# Can fully protected and half-deprotected resist chains demix during a bake?

## Question

I am modelling a resist film in which a bake converts protected units A into deprotected units B at random positions along a chain. At the edge of an exposed line, my model has fully protected chains next to half-deprotected ones. Both kinds have the same backbone and the same length, and I know the Flory–Huggins parameter $\chi_{AB}$ between the two kinds of unit.

Which interaction parameter applies between the two kinds of *chain*? Half of the contacts between them are A–B contacts, so my guess is $\chi_{AB}/2$. How far can deprotection go before the chains stop mixing at all proportions, and what happens to them beyond that point?

## Answer

In the Flory–Huggins model your pair has the parameter $\chi_{AB}/4$. Two random copolymers whose B fractions differ by $\Delta x$ have $\chi_{\rm eff}=\chi_{AB}(\Delta x)^2$. If both have $N$ segments and $\chi_{AB}>0$, they mix at all proportions if and only if $|\Delta x|\le[2/(N\chi_{AB})]^{1/2}$. The problems below derive this from four premises and then apply it to your bake.

1. **Lattice.** The film is an incompressible bulk melt on a lattice. Each site holds one segment, A or B, and both have the same size. No solvent or other additive is present.
2. **Chains.** Every chain has $N$ segments. A chain of type $i$ ($i=1,2$) has a fraction $x_i$ of B segments in random order, and its sequence stays fixed while the chains mix or demix. We write $\Delta x=x_2-x_1$, and $\phi$ is the volume fraction of type 2.
3. **Contacts.** Each segment has $z$ contacts with segments to which it is not bonded. A contact has the energy $\epsilon_{AA}$, $\epsilon_{AB}$ or $\epsilon_{BB}$, and these energies do not depend on the temperature $T$.
4. **Random mixing.** Within a uniform phase all arrangements of the chains have the same weight. The two partners in a contact are taken as independent, each being B with a probability equal to the overall B fraction of that phase.

### Problem 1. The contact energy of a uniform melt

A uniform melt has the overall B fraction $X$. Find its contact energy per site, and separate the part that is linear in $X$.

**Solution.** Every contact is shared by two segments, so there are $z/2$ contacts per site. By premise 4, a contact is A–A with probability $(1-X)^2$, B–B with probability $X^2$, and A–B with probability $2X(1-X)$. The energy per site is therefore

$$u(X)=\frac z2\left[(1-X)^2\epsilon_{AA}+2X(1-X)\,\epsilon_{AB}+X^2\epsilon_{BB}\right].$$

Insert $(1-X)^2=(1-X)-X(1-X)$ and $X^2=X-X(1-X)$, and collect the terms in $X(1-X)$:

$$u(X)=\frac z2\left[(1-X)\,\epsilon_{AA}+X\epsilon_{BB}\right]+k_BT\,\chi_{AB}\,X(1-X). \tag{1}$$

Here $k_B$ is Boltzmann's constant, and the interaction parameter per segment is defined as

$$\chi_{AB}=\frac{z}{k_BT}\left[\epsilon_{AB}-\frac{\epsilon_{AA}+\epsilon_{BB}}{2}\right]. \tag{2}$$

With this convention, $\chi_{AB}>0$ means that two A–B contacts cost more energy than one A–A and one B–B contact. By premise 3, $\chi_{AB}$ is proportional to $1/T$.

Equation (1) depends on $X$ and not on how the B segments are shared among the chains. It therefore describes each pure copolymer as well as their blend.

### Problem 2. The effective interaction parameter

A volume fraction $1-\phi$ of copolymer 1 is mixed with a volume fraction $\phi$ of copolymer 2. Show that the energy of mixing per site has the form $k_BT\chi_{\rm eff}\,\phi(1-\phi)$, and find $\chi_{\rm eff}$.

**Solution.** The blend has the B fraction

$$X=(1-\phi)x_1+\phi x_2=x_1+\phi\,\Delta x .$$

The unmixed state consists of the two pure copolymers, each with its own A–B contacts. The energy of mixing per site is thus

$$\Delta u=u(X)-(1-\phi)\,u(x_1)-\phi\,u(x_2).$$

Since $X$ is the weighted mean of $x_1$ and $x_2$, every term of $u$ that is constant or linear in its argument cancels in this difference. The remaining term of (1) is $-k_BT\chi_{AB}X^2$, which gives

$$\frac{\Delta u}{k_BT}=\chi_{AB}\left[(1-\phi)x_1^2+\phi x_2^2-X^2\right].$$

With $x_2=x_1+\Delta x$, the two parts of the bracket are

$$(1-\phi)x_1^2+\phi x_2^2=x_1^2+2\phi x_1\Delta x+\phi(\Delta x)^2,$$

$$X^2=x_1^2+2\phi x_1\Delta x+\phi^2(\Delta x)^2 .$$

Their difference is $\phi(1-\phi)(\Delta x)^2$, so

$$\frac{\Delta u}{k_BT}=\chi_{\rm eff}\,\phi(1-\phi),\qquad \boxed{\chi_{\rm eff}=\chi_{AB}(\Delta x)^2.} \tag{3}$$

The result depends neither on the sign of $\Delta x$ nor on the mean of the two compositions. It vanishes for equal compositions and returns $\chi_{AB}$ for two homopolymers, for which $|\Delta x|=1$.

A count of contacts shows what the guess $\chi_{AB}/2$ leaves out. Among the contacts between a chain of type $i$ and a chain of type $j$, the A–B fraction is

$$p_{ij}=x_i(1-x_j)+x_j(1-x_i).$$

Mixing replaces one 1–1 contact and one 2–2 contact by two 1–2 contacts. The net number of A–B contacts gained per new 1–2 contact is therefore

$$p_{12}-\frac{p_{11}+p_{22}}{2}=(\Delta x)^2 .$$

For $x_1=0$ and $x_2=1/2$ we have $p_{12}=1/2$, as you found. However, $p_{22}=1/2$ too, because the half-deprotected chains already make A–B contacts among themselves. With $p_{11}=0$, the net gain is $1/2-1/4=1/4$.

### Problem 3. The free energy of mixing

The blend contains $n_1$ chains of type 1 and $n_2$ chains of type 2, with both numbers large. Find the entropy of mixing and the free energy of mixing per chain.

**Solution.** Let $n=n_1+n_2$. The chains are equally long, so $\phi=n_2/n$. A state of the melt is specified by three choices: a packing of $n$ unlabelled chains on the lattice, the type of each chain, and the sequence of each chain.

The packing entropy is extensive. It has the same value per chain in the blend and in the two pure melts, since all three are filled with chains of length $N$. It therefore cancels in the entropy of mixing.

If a chain of type $i$ has $W_i$ possible sequences, the sequences contribute $k_B(n_1\ln W_1+n_2\ln W_2)$. This term is the same before and after mixing, so it cancels too.

The types can be assigned in $n!/(n_1!\,n_2!)$ ways in the blend, and in one way in each pure melt. Stirling's formula then gives

$$\Delta S=k_B\ln\frac{n!}{n_1!\,n_2!}=-nk_B\left[\phi\ln\phi+(1-\phi)\ln(1-\phi)\right].$$

The melt has $nN$ sites, so its energy of mixing is $nN\Delta u$. Define $f$ as the free energy of mixing per chain in units of $k_BT$, that is, $f=(nN\Delta u-T\Delta S)/(nk_BT)$. With (3),

$$f(\phi)=\phi\ln\phi+(1-\phi)\ln(1-\phi)+g\,\phi(1-\phi), \tag{4}$$

where

$$g=N\chi_{\rm eff}=N\chi_{AB}(\Delta x)^2 . \tag{5}$$

The entropy of mixing per chain does not depend on $N$, whereas the energy of mixing per chain is proportional to $N$. Chain length, temperature and composition difference all enter $f$ through the single number $g$.

### Problem 4. The condition for mixing at all proportions

Find the necessary and sufficient condition for the uniform blend to be the equilibrium state at every $\phi$.

**Solution.** Suppose that a blend of composition $\phi$ splits into two bulk phases of compositions $\phi_a$ and $\phi_b$, which take the fractions $w$ and $1-w$ of the volume. Conservation of chains requires $\phi=w\phi_a+(1-w)\phi_b$. The free energy per chain becomes $wf(\phi_a)+(1-w)f(\phi_b)$, which is a point on a chord of the curve $f$. If $f$ is strictly convex, every chord lies above the curve, and every split raises the free energy.

Differentiating (4) gives

$$f'(\phi)=\ln\frac{\phi}{1-\phi}+g(1-2\phi),\qquad f''(\phi)=\frac{1}{\phi(1-\phi)}-2g. \tag{6}$$

The product $\phi(1-\phi)$ has its maximum, $1/4$, at $\phi=1/2$. The smallest value of $f''$ is therefore $f''(1/2)=4-2g$, and there are two cases.

- If $g\le2$, then $f''$ is positive everywhere, except for a zero at the single point $\phi=1/2$ when $g=2$. The function $f$ is strictly convex, and the blend is uniform at every $\phi$.
- If $g>2$, split the blend with $\phi=1/2$ into equal volumes of compositions $1/2\pm\delta$. The free energy per chain changes by $\tfrac12f''(1/2)\,\delta^2=(2-g)\,\delta^2$ to leading order in $\delta$. This change is negative, so that blend demixes.

The chains thus mix at all proportions if and only if $g\le2$. For $\chi_{AB}>0$, equation (5) turns this into

$$\boxed{|\Delta x|\le\Delta x_c=\left(\frac{2}{N\chi_{AB}}\right)^{1/2}.} \tag{7}$$

Three consequences follow. First, making the chains four times as long halves $\Delta x_c$. Second, since $|\Delta x|\le1$, all pairs of compositions mix when $N\chi_{AB}\le2$, which includes every $\chi_{AB}\le0$. Third, the numbers of B segments on the two kinds of chain may differ by at most $N\Delta x_c=(2N/\chi_{AB})^{1/2}$ if the chains are to mix at all proportions.

### Problem 5. The phases beyond the limit

For $g>2$, find the range of $\phi$ in which the uniform blend is unstable to small fluctuations, and find the compositions of the coexisting phases.

**Solution.** Put $m=2\phi-1$, so that $\phi(1-\phi)=(1-m^2)/4$. Equation (6) becomes

$$f'=2\,\mathrm{artanh}\,m-gm,\qquad f''=\frac{4}{1-m^2}-2g,$$

where the primes still denote derivatives with respect to $\phi$. A small split lowers the free energy where $f''<0$. This holds between the two spinodal compositions

$$\phi_{s\pm}=\frac12\left(1\pm\sqrt{1-\frac2g}\right). \tag{8}$$

To find the coexisting phases, note that $f$ is unchanged under $\phi\to1-\phi$. Its stationary points other than $m=0$ obey $\mathrm{artanh}(m)/m=g/2$. The left side equals $1+m^2/3+m^4/5+\dots$ and rises monotonically from 1 to infinity as $m$ goes from 0 to 1. For $g>2$ there is consequently one positive root $m_b$, and

$$m_b=\tanh\frac{g\,m_b}{2},\qquad \phi_\pm=\frac{1\pm m_b}{2}. \tag{9}$$

The slope $f'$ is negative for $0<m<m_b$ and positive for $m>m_b$. By symmetry, $\phi_-$ and $\phi_+$ are two equally deep global minima of $f$, joined by a horizontal common tangent. A blend with $\phi_-<\phi<\phi_+$ reaches its lowest free energy by splitting into these two phases. Conservation of chains gives the phase $\phi_+$ the volume fraction $(\phi-\phi_-)/(\phi_+-\phi_-)$.

For $m>0$, the slope $f'$ passes through its minimum before it returns to zero, so the spinodal compositions lie between $\phi_-$ and $\phi_+$. A blend between $\phi_-$ and $\phi_{s-}$, or between $\phi_{s+}$ and $\phi_+$, is metastable: a small split raises its free energy, but the full split lowers it. Outside the interval from $\phi_-$ to $\phi_+$, the curve $f$ coincides with its lower convex envelope, and the blend stays uniform.

The overall B fractions of the coexisting phases are

$$X_\pm=x_1+\phi_\pm\,\Delta x . \tag{10}$$

### Problem 6. The rate at which demixing starts

Add two premises. When $\phi$ varies along a coordinate $y$, the local free energy per chain in units of $k_BT$ is $f(\phi)+\tfrac12\ell^2(\partial\phi/\partial y)^2$, with a constant length $\ell$. The volume flux of type 2 chains is

$$J=-D\,\phi(1-\phi)\,\frac{\partial\mu}{\partial y},\qquad \mu=f'(\phi)-\ell^2\frac{\partial^2\phi}{\partial y^2},$$

where $\mu$ is the variational derivative of that free energy and $D$ is a constant diffusion coefficient common to both types. Find the growth rate of a small composition wave in a uniform blend, and the fastest wave at $\phi=1/2$.

**Solution.** Conservation of chains reads $\partial\phi/\partial t=-\partial J/\partial y$. Insert $\phi=\phi_0+a\,e^{\sigma t}\cos qy$ and keep the terms of first order in the amplitude $a$. The varying part of $\mu$ is then $[f''(\phi_0)+\ell^2q^2]\,a\,e^{\sigma t}\cos qy$, and the growth rate is

$$\sigma(q)=-D\,\phi_0(1-\phi_0)\,q^2\left[f''(\phi_0)+\ell^2q^2\right]. \tag{11}$$

For long waves this becomes $\sigma=-D_mq^2$, with the mutual diffusion coefficient

$$D_m=D\left[1-2g\,\phi_0(1-\phi_0)\right]. \tag{12}$$

For $g=0$ we recover $D_m=D$. Between the spinodal compositions (8), $D_m$ is negative, and each kind of chain moves towards the regions that are already richer in it.

At $\phi_0=1/2$, equation (11) reads

$$\sigma=\frac D4\,q^2\left(2g-4-\ell^2q^2\right).$$

For $g\le2$ every wave decays, in agreement with (7). For $g>2$, setting the derivative with respect to $q^2$ to zero gives $q^2=(g-2)/\ell^2$. The fastest wave therefore has the wavelength and growth rate

$$\lambda_{\max}=\frac{2\pi\ell}{\sqrt{g-2}},\qquad \sigma_{\max}=\frac{D\,(g-2)^2}{4\ell^2}. \tag{13}$$

### Problem 7. Fully protected and half-deprotected chains during a bake

A model resist is baked at 380 K. Assume $N=50$, $\chi_{AB}=0.3$ at this temperature, and $\ell$ = 2 nm. Assume also that the cleaved protecting groups leave the film and that deprotection preserves the number and size of the segments. All the numbers below belong to this model.

Type 1 chains stay fully protected, so $x_1=0$. Type 2 chains are deprotected up to $x_2=0.5$, where the reaction stops. Treat each stage of the reaction as a blend of fixed sequences.

(a) At what degree of deprotection is complete miscibility lost?

(b) What is the equilibrium state of equal volumes of fully protected and half-deprotected chains?

(c) What chain length or temperature would let this pair mix at all proportions?

(d) The bake continues for 60 s after the reaction has stopped. How large must $D$ be for a small wave in a uniform blend with $\phi=1/2$ to grow by a factor $e$ in that time?

**Solution.**

**(a)** Here $\Delta x=x_2$, and (7) gives

$$\Delta x_c=\left(\frac{2}{50\times0.3}\right)^{1/2}=0.365.$$

A type 2 chain mixes with the fully protected chains at all proportions as long as no more than 18 of its 50 units are deprotected. A half-deprotected chain has 25 such units and lies beyond the limit. Equations (3), (5) and (9) give the following stages of the reaction.

| $x_2$ | $\chi_{\rm eff}$ | $g$ | Coexisting phases $\phi_-$ and $\phi_+$ |
|---|---|---|---|
| 0.2 | 0.012 | 0.60 | none, miscible at all proportions |
| 0.3 | 0.027 | 1.35 | none, miscible at all proportions |
| 0.4 | 0.048 | 2.40 | 0.171 and 0.829 |
| 0.5 | 0.075 | 3.75 | 0.028 and 0.972 |

**(b)** The half-deprotected chains have $\chi_{\rm eff}=\chi_{AB}/4=0.075$ and $g=3.75$. The root of (9) is $m_b=0.944$, and a blend with $\phi=1/2$ splits into two phases of equal volume. Each phase contains 2.8 % of the other kind of chain. By (10), their overall degrees of deprotection are $X_-=0.014$ and $X_+=0.486$.

The split lowers the free energy by $f(1/2)-f(\phi_+)=0.270$ per chain, in units of $k_BT$. The equilibrium state is the same if the two kinds of chain start in separate, adjacent regions of equal volume, as at your line edge. They exchange chains until the compositions $\phi_-$ and $\phi_+$ are reached, and a phase boundary remains between them.

The plot below shows the coexisting compositions (9) and the spinodal (8), cut off at full deprotection, in the plane of $\phi$ and $x_2$ for $x_1=0$, $N=50$ and $\chi_{AB}=0.3$. A uniform blend is stable below the coexistence curve, metastable between the two curves and unstable above the spinodal. The curves touch at $\phi=1/2$ and $x_2=\Delta x_c=0.365$, and the two-phase region then widens quickly, reaching from $\phi=0.028$ to $0.972$ at $x_2=0.5$.

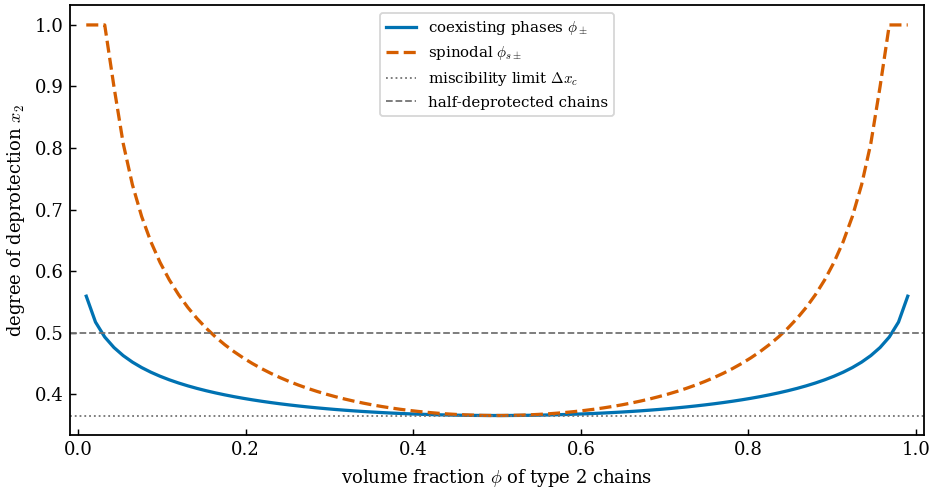

**(c)** With $\Delta x=1/2$, the condition $g\le2$ becomes

$$N\chi_{AB}\le8 .$$

At the bake temperature this requires chains of at most 26 segments. Alternatively, keep $N=50$ and use $\chi_{AB}\propto1/T$ from (2). Then $g$ falls to 2 at the model's critical temperature $T_c=gT/2$, where $g$ is the value at the bake temperature $T$. This gives $T_c$ = 710 K, which is above the bake temperature.

**(d)** By (8), the uniform blend is unstable for $0.158<\phi<0.842$. At $\phi=1/2$, equation (12) gives $D_m/D=-0.875$, and by (13) the fastest wave has a wavelength of 9.50 nm. It grows by at least a factor $e$ in the remaining bake time $t_b$ if $\sigma_{\max}t_b\ge1$, that is, if

$$D\ge D_*=\frac{4\ell^2}{(g-2)^2\,t_b}.$$

For $t_b$ = 60 s, the threshold is $D_*$ = 0.0871 nm²/s. With an assumed $D$ = 0.01 nm²/s, below the threshold, the amplitude grows by a factor of 1.12. With an assumed $D$ = 0.2 nm²/s, above the threshold, it grows by a factor of 9.9, provided that it stays small enough for the linearised equation (11) to apply.

In this model, the fully protected and half-deprotected chains therefore do not mix at all proportions, because their composition difference of 0.5 exceeds $\Delta x_c=0.365$. A uniform blend of equal volumes is unstable at the bake temperature, and its fastest composition wave grows by more than a factor $e$ before the bake ends if $D$ exceeds 0.0871 nm²/s.